# Which electron temperature is which?

An electrically floating wall in a plasma repels most electrons through a voltage drop, the sheath. Add an rf oscillation of amplitude $V_1$ to this drop, and its mean must rise to keep the net current zero. The model has Maxwellian electrons of temperature $T$ (in eV) that follow the voltage instantly, and a steady ion flux.

Assign 1, 2 and 4 eV to A, B and C. Up to what $V_1/T$ does $V_1^2/4T$ overshoot the full average by at most 10 %?

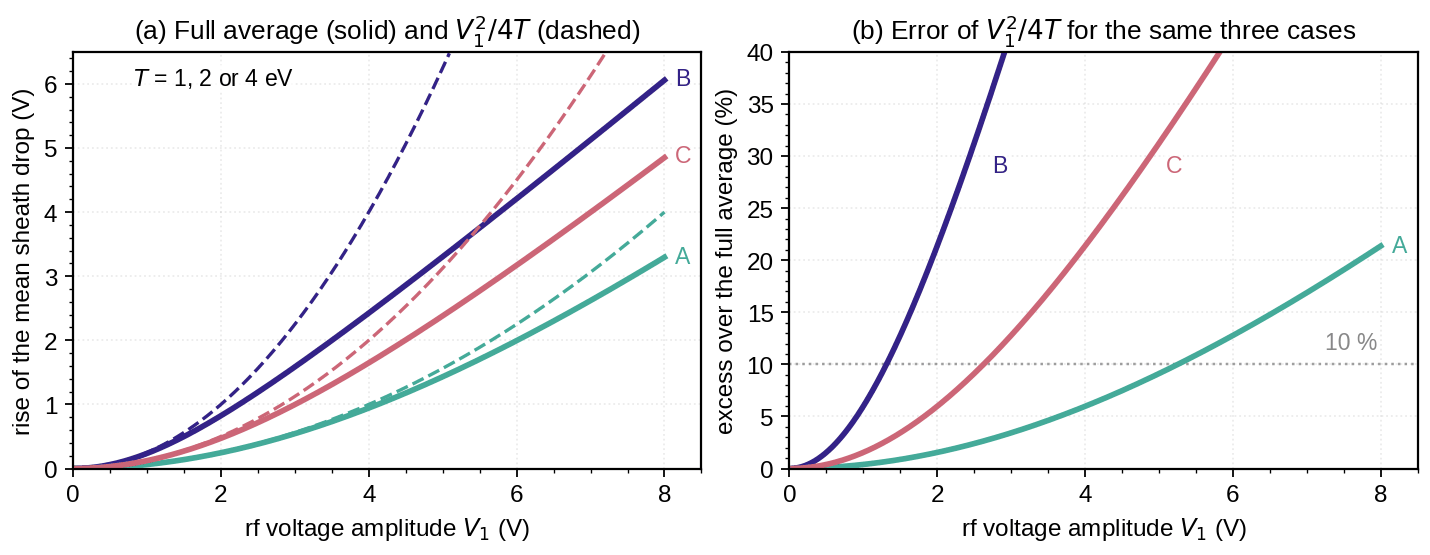

## Line of reasoning

**The temperatures.** Follow the dashed curves in (a) up from $V_1=4$ V. There the formula gives a rise of $4/T$ volts, so the highest curve belongs to the coldest electrons: B is 1 eV, C is 2 eV, A is 4 eV. Electrons gained while the drop is low outnumber those lost while it is high, and this imbalance is stronger when $T$ is small.

**The range.** In (b), read $V_1$ where each curve meets the dotted line, and divide by its temperature. All three quotients are about 1.3, because the percentage error depends only on $V_1/T$. The simple formula is therefore good to 10 % for

$$0<V_1\lesssim1.3\,T,$$

with $V_1$ in volts and $T$ in eV.